# Crossover gate length between thermal leakage and direct source-drain tunnelling

An electron can leave the source of a switched-off n-channel transistor by passing over the gate-controlled barrier or by tunnelling through it. The problems below derive the gate length at which the tunnelling factor at the source band edge equals the Boltzmann factor at the barrier top.

**Model and conventions.**

- Transport is one-dimensional, in one subband with spin degeneracy 2 and effective mass $m$.
- Energy $E$ is measured from the band edge in the source. The barrier has constant height $\phi$ over the gate length $L$.
- The source is nondegenerate: its occupation is $e^{-(E-\mu)/kT}$, with the Fermi level $\mu$ below the band edge. The drain states at the contributing energies are taken as empty.
- The transmission is the WKB exponential for $0<E<\phi$ and is 1 for $E>\phi$.
- $q$ is the elementary charge, $k$ the Boltzmann constant and $h=2\pi\hbar$.

## Problem 1: The tunnelling exponent

Find the transmission $\mathcal T(E)$ for $0<E<\phi$, and its value at the source band edge.

**Solution.** Inside the barrier the Schrödinger equation has the decaying solution $e^{-\kappa x}$ with

$$\kappa(E)=\frac{\sqrt{2m(\phi-E)}}{\hbar}.$$

The WKB transmission is the square of the amplitude decay across the barrier:

$$\mathcal T(E)=\exp\left(-2\int_0^L\kappa\,dx\right)=\exp\left(-\frac{2L}{\hbar}\sqrt{2m(\phi-E)}\right).$$

At the source band edge, $E=0$, the exponent is $2L\sqrt{2m\phi}/\hbar$.

## Problem 2: The off current in scaled form

Write the off current with the two dimensionless parameters

$$\beta=\frac{\phi}{kT},\qquad \lambda=\frac{2L\sqrt{2m\phi}/\hbar}{\phi/kT}.$$

**Solution.** The Landauer formula gives

$$I=\frac{2q}{h}\int_0^\infty \mathcal T(E)\,e^{-(E-\mu)/kT}\,dE.$$

Set $\varepsilon=E/\phi$. By the definition of $\lambda$, the tunnelling exponent becomes $\beta\lambda\sqrt{1-\varepsilon}$. With $I_0=(2q\phi/h)\,e^{\mu/kT}$, the current is $I=I_{\rm tun}+I_{\rm th}$, where

$$I_{\rm tun}=I_0\int_0^1 e^{-\beta[\varepsilon+\lambda\sqrt{1-\varepsilon}]}\,d\varepsilon,\qquad I_{\rm th}=I_0\int_1^\infty e^{-\beta\varepsilon}\,d\varepsilon=I_0\,\frac{e^{-\beta}}{\beta}.$$

Now substitute $s=\sqrt{1-\varepsilon}$, so that $d\varepsilon=-2s\,ds$. The exponent becomes $-\beta[1+s(\lambda-s)]$, and the ratio of the two currents is

$$R(\lambda)=\frac{I_{\rm tun}}{I_{\rm th}}=2\beta\int_0^1 s\,e^{-\beta s(\lambda-s)}\,ds.$$

The prefactor $I_0$, and with it the Fermi level, has cancelled.

## Problem 3: The crossover length

At which energy is the exponential factor of the current largest, and at which gate length does this energy change?

**Solution.** The factor is largest where $g(s)=1+s(\lambda-s)$ is smallest. Since $g''=-2$, the function is concave, and its minimum on $0\le s\le1$ lies at an end of the interval:

- $s=1$ is the source band edge, with $g=\lambda$.
- $s=0$ is the barrier top, with $g=1$.

A stationary point between the ends is a maximum of $g$, hence a minimum of the exponential factor. The favoured energy therefore jumps from the source edge to the barrier top when $\lambda$ passes 1. Setting $\lambda=1$ equates the two exponents:

$$\frac{2L_c\sqrt{2m\phi}}{\hbar}=\frac{\phi}{kT}\quad\Longrightarrow\quad \boxed{L_c=\frac{\hbar}{2kT}\sqrt{\frac{\phi}{2m}}}$$

It follows that $\lambda=L/L_c$. At fixed $\phi$ and $m$, halving the temperature doubles $L_c$. At fixed $T$ and $m$, a higher barrier lengthens $L_c$, because the Boltzmann exponent grows as $\phi$ and the tunnelling exponent as $\sqrt\phi$.

## Problem 4: Which current dominates on each side

Show that for $\beta\to\infty$ at fixed $\lambda$, source-edge tunnelling dominates if $0<\lambda<1$ and thermal emission dominates if $\lambda>1$.

**Solution.** *Short gate, $0<\lambda<1$.* Put $s=1-t$. Then

$$s(\lambda-s)=-(1-\lambda)+t(2-\lambda-t).$$

With $\tau=\beta t$, the ratio is

$$R=2e^{\beta(1-\lambda)}\int_0^\beta\left(1-\frac{\tau}{\beta}\right)e^{-\tau(2-\lambda-\tau/\beta)}\,d\tau.$$

Because $\tau/\beta\le1$, the integrand is bounded by the integrable function $e^{-(1-\lambda)\tau}$. Dominated convergence allows the limit inside the integral, which tends to $1/(2-\lambda)$. Hence

$$R\sim\frac{2}{2-\lambda}\,e^{\beta(1-\lambda)},\qquad \frac{\ln R}{\beta}\to1-\lambda.$$

Tunnelling exceeds thermal emission by an exponentially growing factor. The contributing energies satisfy $\varepsilon=2t-t^2\le2\tau/\beta$ with $\tau$ of order one, so they contract onto the source edge.

*Long gate, $\lambda>1$.* Since $s\le1$, we have $s(\lambda-s)\ge s(\lambda-1)$, and

$$R\le2\beta\int_0^\infty s\,e^{-\beta(\lambda-1)s}\,ds=\frac{2}{\beta(\lambda-1)^2}\to0.$$

Thermal emission then carries the current. The length $L_c$ compares the source-edge and barrier-top exponents and leaves the prefactors aside.

## Problem 5: The length of equal currents

Let $L_*$ be the length at which $R=1$. How far is it from $L_c$ for large $\beta$?

**Solution.** For every $s>0$ the integrand of $R$ falls as $\lambda$ rises, so $R$ decreases strictly and equals 1 at most once. At $\lambda=1$ the exponent is symmetric under $s\to1-s$, so the factor $s$ may be replaced by its average $\tfrac12$:

$$R(1)=\beta\int_0^1e^{-\beta s(1-s)}\,ds\ \ge\ 2\beta\int_0^{1/2}e^{-\beta s}\,ds=2\left(1-e^{-\beta/2}\right).$$

For $\beta>2\ln2$ this exceeds 1. Since $R\to0$ as $\lambda\to\infty$, the root exists and $L_*>L_c$.

To locate it, set $\lambda=1+c/\beta$ with fixed $c\ge0$. The exponent in $R$ is then $-\beta s(1-s)-cs$. Split the integral at $s=\tfrac12$:

- In the lower half $1-s\ge\tfrac12$, so the contribution is at most $2\beta\int_0^\infty s\,e^{-\beta s/2}\,ds=8/\beta$, which vanishes in the limit.
- In the upper half, the substitution $s=1-\tau/\beta$ gives the limit $2e^{-c}\int_0^\infty e^{-\tau}\,d\tau=2e^{-c}$.

Thus $R\to2e^{-c}$, and equality of the currents requires $c\to\ln2$. Since $L_c/\beta=\hbar/(2\sqrt{2m\phi})$, define

$$\ell=\frac{\hbar}{2\sqrt{2m\phi}},\qquad L_c=\beta\ell,\qquad \frac{L_*-L_c}{\ell}\to\ln2.$$

The prefactors shift the crossover by a length whose leading term does not depend on temperature.

## Problem 6: Application to a silicon n-channel model

A model silicon n-channel has an assumed effective mass of 0.19 $m_0$, where $m_0$ is the free-electron mass. The barrier height is 0.4 eV and the temperature is 300 K. Find $L_c$ and $L_*$, and compare gates of 4 nm and 8 nm at the same barrier height.

**Solution.** The scaled barrier height is $\beta=$ 15.5, and the decay length of the transmission at the source edge is $\ell=$ 0.354 nm. The crossover length is

$L_c=\beta\ell=$ 5.48 nm.

Solving $R(\lambda)=1$ numerically gives $\lambda_*=$ 1.07, hence

$L_*=\lambda_*L_c=$ 5.86 nm.

The leading estimate $L_c+\ell\ln2$ is 5.72 nm.

For the two gates, the integral for $R$ from Problem 2 gives:

| Gate length (nm) | $\lambda=L/L_c$ | Source-edge factor $e^{-\beta\lambda}$ | Boltzmann factor $e^{-\beta}$ | $R=I_{\rm tun}/I_{\rm th}$ |
|---|---|---|---|---|
| 4 | 0.730 | 1.24 × 10⁻⁵ | 1.91 × 10⁻⁷ | 107 |
| 8 | 1.46 | 1.53 × 10⁻¹⁰ | 1.91 × 10⁻⁷ | 0.0815 |

The shorter gate lies below $L_c$, and its off current is mainly tunnelling. The longer gate lies above both $L_c$ and $L_*$, and its off current is mainly thermal. These lengths and ratios belong to the model with its assumed mass, rectangular barrier and WKB transmission.

The current ratio $R$ falls through 1 at $L_*$, slightly beyond the length $L_c$ at which the ratio of the source-edge factor to the Boltzmann factor, $e^{\beta(1-\lambda)}$, equals 1. Both ratios are plotted against gate length for a barrier of 0.4 eV, a temperature of 300 K and an effective mass of 0.19 $m_0$. Beyond the crossover $R$ falls much more slowly than the ratio of the factors, because the tunnelling current then comes mainly from energies just below the barrier top.

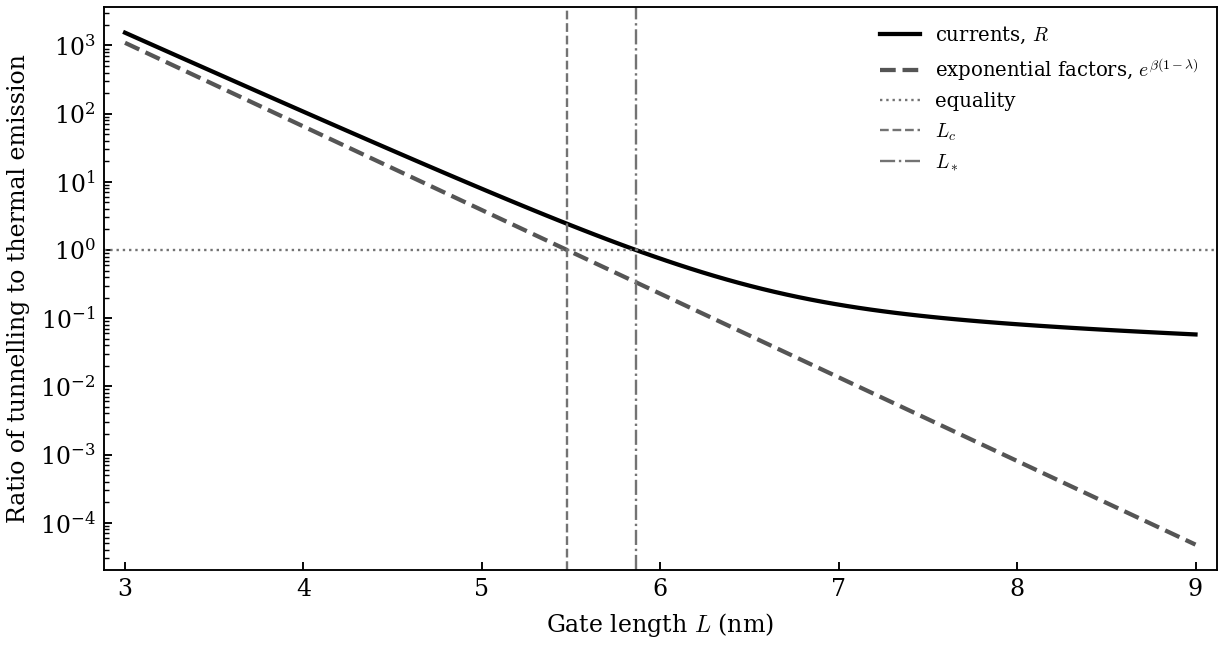

